**The passage under comment.** On an ideal Si(111)-H surface, each surface Si atom carries one H atom and has three back bonds to the second layer. Immersion in oxygenated water can insert one O atom into a back bond, which turns Si–Si into Si–O–Si. Let Pₙ be the fraction of Si-H sites with n oxidized back bonds (OₙSi-H, n = 0 to 3). If each back bond is oxidized independently with the same probability p, 0 < p < 1, then

R₁ = P₁²/(P₀P₂) = 3 and R₂ = P₂²/(P₁P₃) = 3.

**The question.** One condition is changed at a time. Which way do R₁ and R₂ move, and how far?

**Comment 1, at "= 3": where the number comes from**

Write q = 1 − p. A given set of n oxidized bonds has probability pⁿq³⁻ⁿ, and there are 1, 3, 3, 1 such sets for n = 0, 1, 2, 3. Hence

P₀ = q³, P₁ = 3pq², P₂ = 3p²q, P₃ = p³.

In R₁ the numerator is 9p²q⁴ and the denominator is 3p²q⁴. In R₂ they are 9p⁴q² and 3p⁴q². The powers of p and q cancel, and the 3 that remains counts arrangements.

Independence is needed within each trio of bonds. Correlations between different sites leave the expected fractions Pₙ unchanged, because an expected fraction is an average of single-site probabilities.

**Comment 2, at "0 < p < 1": the immersion time is doubled**

Reasoning: a longer immersion raises p and changes nothing else in the premises. The populations shift towards larger n, while both ratios stay at 3.

Calculation: let the surface start unoxidized, and let each intact back bond oxidize with a constant rate constant k. Then q = exp(−kt). Take an assumed k = 2 × 10⁻⁵ s⁻¹ and t = 10000 s, so that p = 0.181. Doubling the time gives p = 0.330. The populations change as follows:

P₀: 0.549 → 0.301
P₁: 0.365 → 0.444
P₂: 0.0807 → 0.219
P₃: 0.00596 → 0.0358

The sign for P₁ needs care. Since dP₁/dp = 3(1 − p)(1 − 3p), P₁ rises up to p = 1/3 and falls beyond it. Here both values of p lie below 1/3, so P₁ rises.

The odds p/q = exp(kt) − 1 grow by the factor exp(kt) + 1 = 2.22. Each Pₙ/P₀ grows by the nth power of that factor, and these powers cancel in R₁ and R₂.

**Comment 3, at "the same probability": one bond of each trio is made different**

Reasoning: keep the bonds independent, but give them odds r₁, r₂, r₃, with rᵢ = pᵢ/(1 − pᵢ). Dividing all populations by P₀ gives

R₁ = (r₁ + r₂ + r₃)²/(r₁r₂ + r₂r₃ + r₃r₁).

For a fixed sum of odds, the denominator is largest when the odds are equal, because

(r₁ + r₂ + r₃)² − 3(r₁r₂ + r₂r₃ + r₃r₁) = ½[(r₁ − r₂)² + (r₂ − r₃)² + (r₃ − r₁)²].

So R₁ rises above 3 when the odds differ. R₂ has the same form with each rᵢ replaced by 1/rᵢ, so it rises too. It makes no difference to the sign whether the odd bond is more or less reactive.

Calculation: let the odds be wr, r, r. Then

R₁ = (w + 2)²/(2w + 1) = 3 + (w − 1)²/(2w + 1),
R₂ = (2w + 1)²/[w(w + 2)] = 3 + (w − 1)²/[w(w + 2)].

For an assumed w = 2, R₁ = 3.20 and R₂ = 3.12. The common odds r have dropped out.

**Comment 4, at "each surface Si": part of the surface is shielded**

Reasoning: let a fraction s of the Si-H sites be kept from oxidation, while the others retain the common p. The shielded sites add to P₀. The populations P₁, P₂ and P₃ shrink by the common factor 1 − s, which cancels in R₂. Thus R₂ stays at 3 and R₁ falls.

Calculation:

R₁ = 3(1 − s)q³/[s + (1 − s)q³], R₂ = 3.

With an assumed s = 20 % and the shorter immersion of Comment 2, R₁ = 2.06. Unlike the case of unequal bonds, this response depends on p: as q decreases at fixed s, R₁ falls further.

**Comment 5, at "independently": the first O atom speeds up the next insertions**

Reasoning: suppose that the first insertion doubles the rate constant of each remaining back bond at that site, and that the third bond keeps this doubled value. At short times, the path to n = 1 contains no accelerated step, the path to n = 2 contains one, and the path to n = 3 contains two. To leading order in t, P₂ is doubled and P₃ is quadrupled. R₁ therefore starts at half its former value. R₂ starts at 3, since 2²/4 = 1.

Calculation: with τ = kt, the total rates of the three steps are 3, 4 and 2:

dP₀/dτ = −3P₀
dP₁/dτ = 3P₀ − 4P₁
dP₂/dτ = 4P₁ − 2P₂
dP₃/dτ = 2P₂.

Starting from P₀ = 1 and writing u = exp(−τ), the solution is

P₀ = u³, P₁ = 3u³(1 − u), P₂ = 6u²(1 − u)², P₃ = (1 − u)³(1 + 3u).

The ratios follow by division:

R₁ = 3u/2, R₂ = 12u/(1 + 3u).

For 0 < u < 1 both lie below 3, and both decrease with time. At the shorter immersion time, R₁ = 1.23 and R₂ = 2.84. The departure of R₂, absent at the start, develops during immersion.

R₂ sets out from the horizontal line at 3, the value for independent bonds, while R₁ already starts at half that height. Both ratios are plotted against immersion time for the accelerated insertion, with k = 2 × 10⁻⁵ s⁻¹ for the first step, and both fall throughout, R₁ staying below R₂.

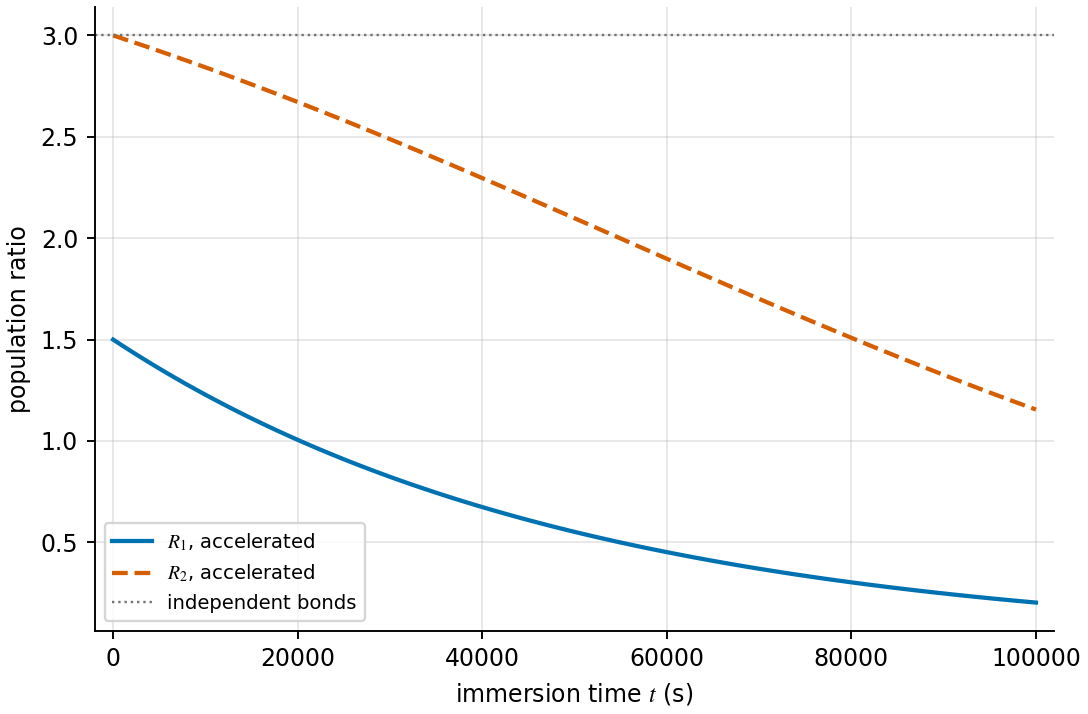

**Comment 6, at "fraction": the infrared strength of one band is changed**

Reasoning: let the OₙSi-H stretching bands be resolved, with areas Aₙ proportional to σₙPₙ, where σₙ is the absorption strength per site. If areas are used in place of populations, the apparent ratios are

A₁²/(A₀A₂) = R₁σ₁²/(σ₀σ₂), A₂²/(A₁A₃) = R₂σ₂²/(σ₁σ₃).

Raising σ₁ alone pushes the first ratio up and the second down, although no bond has changed.

Calculation: start from equal strengths and random oxidation, then raise σ₁ by an assumed 10 %. The apparent ratios become 3(1 + ε)² = 3.63 and 3/(1 + ε) = 2.73, where ε is the fractional increase.

A strength that changes by the same factor with each added O atom, σₙ = σ₀gⁿ, cancels in both ratios. So does a loss of H that removes the same fraction of sites from every n.

**Comment 7, at "and R₂": why both ratios are required**

The shielded surface has R₂ = 3 without having binomial populations, so R₂ alone does not settle the matter. Both ratios together do. Define r by P₁ = 3rP₀. Then R₁ = 3 gives P₂ = 3r²P₀, and R₂ = 3 gives P₃ = r³P₀. Normalization requires P₀(1 + r)³ = 1, which is the binomial distribution with p = r/(1 + r).

The responses, for true populations unless stated otherwise, are:

Longer immersion: R₁ unchanged, R₂ unchanged.
One unequal back bond: R₁ up, R₂ up.
Shielded fraction: R₁ down, R₂ unchanged.
Insertion accelerated by the first O atom: R₁ down, R₂ down.
Larger σ₁, apparent ratios: first up, second down.